# Cabrera-Mott limiting thickness and critical temperature: comments on the derivation

**The statement.** An oxide film of thickness $x$ grows by the entry of ions over an energy barrier $W$, which the field in the film lowers. The growth rate falls to a chosen rate $R_{\min}$ at the thickness

$$x_L=\frac{qaV}{W-kT\ln(R_{00}/R_{\min})},\qquad kT<\frac{W}{\ln(R_{00}/R_{\min})}.$$

For $kT\ge W/\ln(R_{00}/R_{\min})$ the rate stays above $R_{\min}$ at every finite thickness, and no such limit exists. Here $q$ is the ion charge, $a$ the distance from the starting well to the barrier top, $V$ the voltage across the oxide, and $R_{00}$ the growth rate that the same ions would give without a barrier.

**Comment 1, on the premises.** The result rests on these:

1. The film is plane and free of space charge, so that its field is uniform, $E=V/x$. The voltage $V$ does not change with $x$.
2. Oxidant and electrons are supplied fast enough, and ions cross the rest of the film fast enough, that entry over one barrier at one face sets the rate.
3. There are $N$ occupied starting sites per unit area. Each ion attempts the barrier $\nu$ times per unit time and succeeds with probability $e^{-B/kT}$, where $B>0$ is the barrier in the field.
4. The well and the barrier top keep their distance $a$ when the field is applied.
5. An ion that has crossed does not return.
6. Each crossing adds an oxide volume $\Omega$. The quantities $N,\Omega,\nu,W,q,a,V$ depend on neither $x$ nor $T$.

The symbols $q$ and $V$ denote positive magnitudes, and the field drives the ion into the film. The chosen rate satisfies $0<R_{\min}<R_{00}$. Two abbreviations shorten the algebra:

$$A=qaV,\qquad \Lambda=\ln\frac{R_{00}}{R_{\min}}>0.$$

$A$ is an energy times a length, and $\Lambda$ is a pure number.

**Comment 2, on the half-jump distance.** Let $s$ be the position of the ion along its path, with the well at $s=0$, the top at $s=a$ and the next well at $s=2a$. The field adds the potential energy $-qEs$. This is zero at the well and $-qEa$ at the top, so the barrier becomes

$$B=W-qaE=W-\frac{A}{x}.$$

The rate of leaving a well depends on the height of the top above that well. The energy $2qaE$ that the field supplies over the whole jump does not enter $B$. This is why $a$ is half a jump.

The condition $B>0$ requires $x>x_1$, where

$$x_1=\frac{A}{W}.$$

The derivation applies to thicknesses above $x_1$.

**Comment 3, on the prefactor.** The number of ions that enter per unit area and time is $N\nu e^{-B/kT}$. Each contributes the volume $\Omega$, and volume per unit area is thickness. Hence

$$\frac{dx}{dt}=R(x)=R_{00}\exp\!\left(-\frac{W-A/x}{kT}\right),\qquad R_{00}=N\Omega\nu .$$

Setting $B=0$ gives $R=R_{00}$, which explains the name barrierless rate. It must be kept apart from the rate at zero field,

$$R_\infty=\lim_{x\to\infty}R(x)=R_{00}\,e^{-W/kT}.$$

The first has no barrier left, the second has the whole barrier.

**Comment 4, on solving for the thickness.** Differentiation gives

$$\frac{dR}{dx}=-\frac{A}{kT\,x^2}\,R<0 .$$

The rate therefore decreases steadily from $R_{00}$ at $x_1$ towards $R_\infty$, and takes each value between these two at one thickness. Set $R(x_L)=R_{\min}$ and take logarithms:

$$\frac{W-A/x_L}{kT}=\Lambda
\quad\Longrightarrow\quad
\frac{A}{x_L}=W-kT\Lambda
\quad\Longrightarrow\quad
x_L=\frac{A}{W-kT\Lambda}.$$

The last step divides by $W-kT\Lambda$, which must be positive because $A/x_L$ is positive. Under that condition $0<W-kT\Lambda<W$, so $x_L>x_1$, and the solution lies where the rate law applies. The barrier that remains at the limit is $kT\Lambda$.

**Comment 5, on the critical temperature.** The denominator vanishes at

$$T_c=\frac{W}{k\Lambda}.$$

The sign condition can be read from the rates themselves. Since

$$\frac{R_\infty}{R_{\min}}=e^{\Lambda-W/kT},$$

there are three cases.

- For $T<T_c$, $R_\infty<R_{\min}$. The falling rate crosses $R_{\min}$ at $x_L$.
- For $T=T_c$, $R_\infty=R_{\min}$. The rate approaches $R_{\min}$ from above and does not reach it at finite thickness.
- For $T>T_c$, $R_\infty>R_{\min}$. The rate stays above $R_{\min}$ even with the field gone. The formula then returns a negative number, which is not a thickness.

With $x_1$ and $T_c$ the result takes the form

$$x_L=\frac{x_1}{1-T/T_c},\qquad \frac{1}{x_L}=\frac{1}{x_1}\left(1-\frac{T}{T_c}\right).$$

The reciprocal of the limiting thickness is linear in temperature. It starts from $1/x_1$ in the limit $T\to0$ and reaches zero at $T_c$. The slope of the thickness itself is

$$\frac{dx_L}{dT}=\frac{x_L}{T_c-T}>0 .$$

**Comment 6, on the word "limiting".** Growth does not stop at $x_L$. For $x>x_L$ the rate obeys $R_\infty<R<R_{\min}$, so a further thickness $\Delta$ takes a time $\tau$ with

$$\frac{\Delta}{R_{\min}}<\tau<\frac{\Delta}{R_\infty}.$$

The upper bound is finite, so the film passes every thickness in a finite time. The limit belongs to the chosen threshold and moves with it:

$$\frac{\partial x_L}{\partial \ln R_{\min}}=-\frac{kT\,A}{(W-kT\Lambda)^2}=-\frac{kT\,x_L^2}{A}.$$

A lower threshold gives a thicker limit. It also raises $\Lambda$ and thereby lowers $T_c$, so the critical temperature too belongs to the threshold.

**Comment 7, on the time to reach the limit.** Divide $R(x)$ by $R(x_L)=R_{\min}$, and write $u=x/x_L$ and $z=A/(kTx_L)=(W-kT\Lambda)/kT$. Then

$$\frac{R}{R_{\min}}=\exp\!\left[z\left(\frac1u-1\right)\right].$$

The growth time from $x_1$ to $x_L$ is the integral of $dx/R$:

$$t_L=\frac{x_L}{R_{\min}}\int_{x_1/x_L}^{1}\exp\!\left[-z\left(\frac1u-1\right)\right]du .$$

For $0<u\le1$,

$$\left(\frac1u-1\right)-(1-u)=\frac{(1-u)^2}{u}\ge0 .$$

Replacing $1/u-1$ by the smaller quantity $1-u$ increases the integrand, and extending the range down to $u=0$ increases the integral again. The enlarged integral is $(1-e^{-z})/z<1/z$. Therefore

$$t_L<\frac{x_L}{zR_{\min}}=\frac{kT\,x_L^2}{A\,R_{\min}} .$$

**Comment 8, on the fixed distance between well and top.** Premise 4 can be replaced by a definite profile. Take the sinusoidal energy

$$U(s)=\frac W2\left(1-\cos\frac{\pi s}{a}\right)-qEs,\qquad f=\frac{2qaE}{\pi W},\quad 0\le f<1 .$$

The condition $U'(s)=0$ reads $\sin(\pi s/a)=f$. The well moves to $s_w=(a/\pi)\arcsin f$ and the top to $s_t=a-s_w$. The cosines at these points are $\sqrt{1-f^2}$ and $-\sqrt{1-f^2}$, so

$$B=U(s_t)-U(s_w)=W\sqrt{1-f^2}-qE(a-2s_w).$$

With $qEa=\pi Wf/2$ and $\pi/2-\arcsin f=\arccos f$ this becomes

$$B=W\,g(f),\qquad g(f)=\sqrt{1-f^2}-f\arccos f .$$

Since $g'(f)=-\arccos f<0$, the function falls from $g(0)=1$ to $g(1)=0$. The threshold condition $B=kT\Lambda$ thus has one solution $f_s$ for $T<T_c$, and the thickness follows from $E=V/x$:

$$g(f_s)=\frac{kT\Lambda}{W},\qquad x_s=\frac{2A}{\pi W f_s}.$$

For $T\ge T_c$ no positive $f_s$ exists. The critical temperature is the same as before, because it depends on the barrier at zero field.

The thickness does change. The linear law corresponds to $1-\pi f/2$, and the difference $g(f)-(1-\pi f/2)=\sqrt{1-f^2}+f\arcsin f-1$ is zero at $f=0$ and has the positive derivative $\arcsin f$ for $f>0$. In the same field the sinusoidal barrier is therefore higher than the linear law says. At $x_L$ the rate has already fallen below $R_{\min}$, so $x_s<x_L$.

**Comment 9, on ions that return.** Premise 5 carries the critical temperature. To see this, replace it by another one: the well behind the barrier is as deep at zero field as the starting well, it is occupied as densely, and its ions attempt the return equally often. Keep premise 4. An ion going back has the barrier $W$ at zero field and climbs against the field over the distance $a$, so its barrier is $W+A/x$. The net rate is

$$R_{\rm net}=R_{00}\left[e^{-(W-A/x)/kT}-e^{-(W+A/x)/kT}\right]
=2R_{00}\,e^{-W/kT}\sinh\frac{A}{kTx}.$$

This tends to zero as $x\to\infty$. Setting it equal to $R_{\min}$ gives

$$x_{\rm net}=\frac{A}{kT\,\operatorname{arsinh}\!\left(\tfrac12e^{z}\right)},\qquad z=\frac{W}{kT}-\Lambda ,$$

which is finite at every temperature. At $T_c$, where $z=0$, it equals $A/[kT_c\operatorname{arsinh}(1/2)]$. The divergence at $T_c$ is thus a property of one-way entry.

Below $T_c$ the two thicknesses can be compared through

$$\operatorname{arsinh}\!\left(\tfrac12e^{z}\right)=z+\ln\frac{1+\sqrt{1+4e^{-2z}}}{2}.$$

Because $\sqrt{1+4y}\le1+2y$ and $\ln(1+y)\le y$ for $y\ge0$, the logarithm lies between $0$ and $e^{-2z}$. With $x_L=A/(kTz)$ this yields

$$0<\frac{x_L}{x_{\rm net}}-1\le\frac{e^{-2z}}{z}.$$

The return jumps are controlled by $z$, the field energy $A/x_L$ at the limit divided by $kT$.

**Comment 10, a numerical illustration.** Consider a model oxide film on Si(100) in dry air at 300 K, with the threshold rate set at 10⁻⁶ nm/s. The ion parameters are assumed:

| Assumed quantity | Value |
|---|---|
| Site density $N$ | 7 × 10¹⁴ cm⁻² |
| Oxide volume per ion $\Omega$ | 0.04 nm³ |
| Attempt frequency $\nu$ | 10¹³ s⁻¹ |
| Barrier $W$ | 1.4 eV |
| Half-jump distance $a$ | 0.15 nm |
| Ion charge $q$ in elementary charges | 2 |
| Oxide voltage $V$ | 1 V |

All results below are those of this model.

The barrierless rate is $R_{00}=N\Omega\nu=$ 2.80 × 10¹² nm/s, which gives $\Lambda=$ 42.48. The barrier remaining at the limit is $kT\Lambda=$ 1.098 eV, so the denominator is $W-kT\Lambda=$ 0.302 eV. With $A=$ 0.300 eV nm the limiting thickness is

$x_L=$ **0.994 nm**,

and the critical temperature is

$T_c=$ **382 K**.

The air temperature lies below $T_c$, so the limit exists. The zero-field rate $R_\infty=$ 8.48 × 10⁻¹² nm/s lies below the threshold, as it must.

The rate at 420 K, above $T_c$, levels off without falling to $R_{\min}$, while the rates at 300 K and 340 K cross the threshold, the warmer one at the larger thickness. The figure shows the one-way rate $R(x)$ at these three temperatures, with the ion parameters of the table and the threshold held fixed.

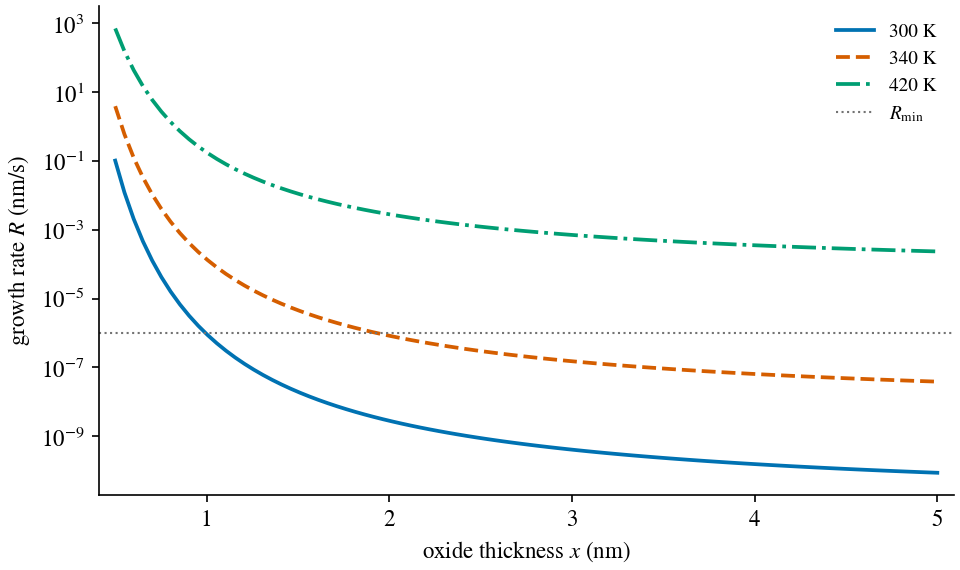

The comments above supply the following checks on this number:

- Growth from $x_1=$ 0.214 nm to $x_L$ takes 7.33 × 10⁴ s, below the bound of 8.51 × 10⁴ s from Comment 7.
- A threshold ten times lower moves the limit to 1.24 nm.
- The sinusoidal profile of Comment 8 gives $x_s=$ 0.948 nm in place of $x_L$.
- At 300 K, $z=$ 11.7, and the return jumps of Comment 9 change the thickness by a fraction of at most 6.2 × 10⁻¹². At $T_c$, where one-way entry gives no finite limit, the net rate reaches the threshold at 18.9 nm.